# Choose the interface for a 73 meV well

A quantum well is modelled as a chain of alternating cations and anions, with GaAs-like bulk values. Its lowest conduction level should lie at 73 meV, but the energy of the atom shared at each interface is known only to ±0.1 eV.

Cover the legend of panel (b). The conduction state lives mostly on cations. Which curve belongs to a shared cation, and which to a shared anion? Then choose the interface type and the number of cells.

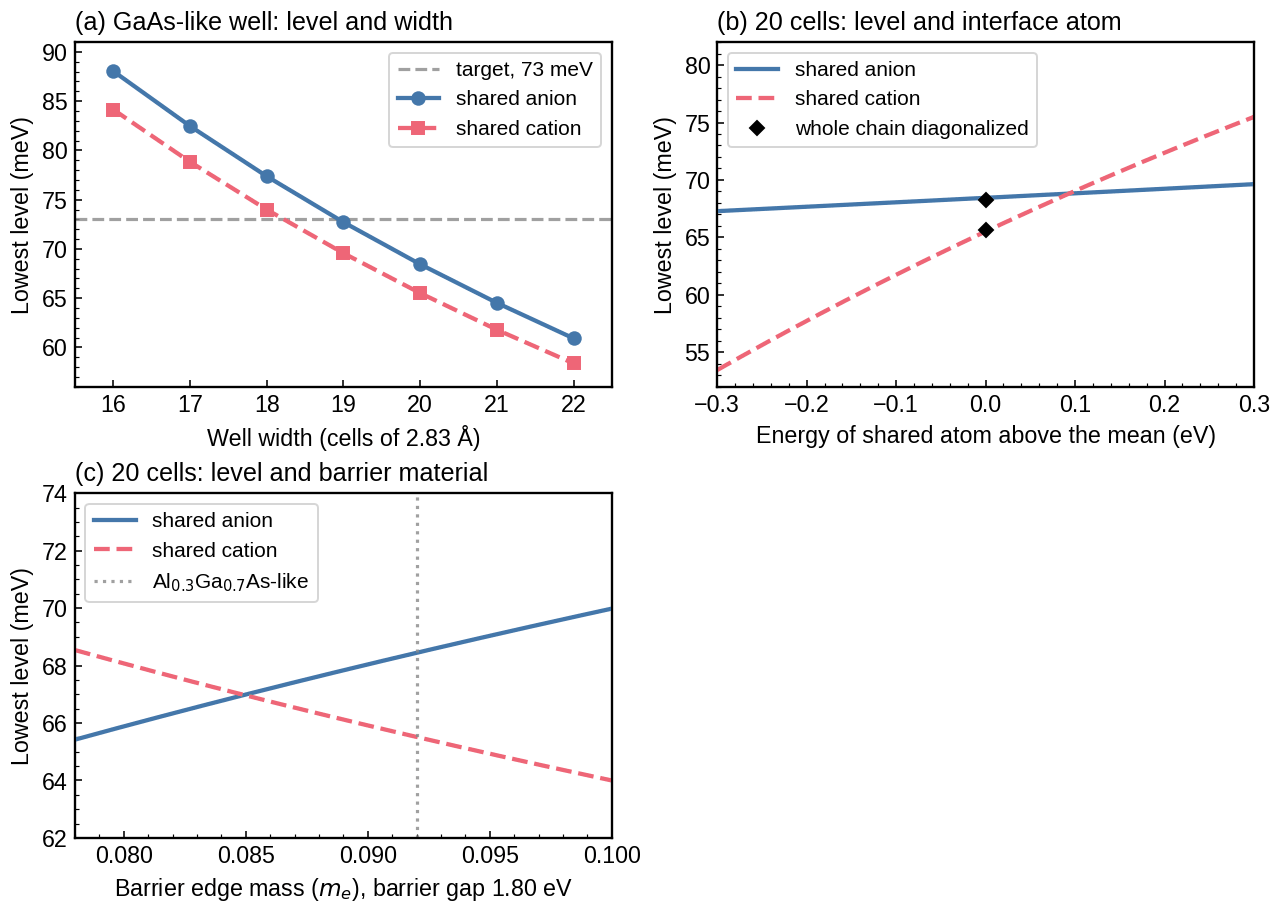

**Reasoning.** Raising an atom's energy lifts the level in proportion to the probability of finding the electron there. The slope in (b) is therefore the electron's share on the two interface atoms together. The steep curve climbs about 22 meV over 0.6 eV, a share of nearly 4%. These atoms are well occupied, so they are cations. The flat curve belongs to the nearly empty anions.

For shared cations, an error of 0.1 eV moves the level by almost 4 meV. Compare that with the step between neighbouring salmon squares in (a): the uncertainty is worth nearly a whole cell of width. For shared anions the shift stays below 1 meV.

So choose the shared anion, as in real GaAs/AlGaAs, where arsenic is common to both sides. For the width, take the blue circle nearest the grey line in (a).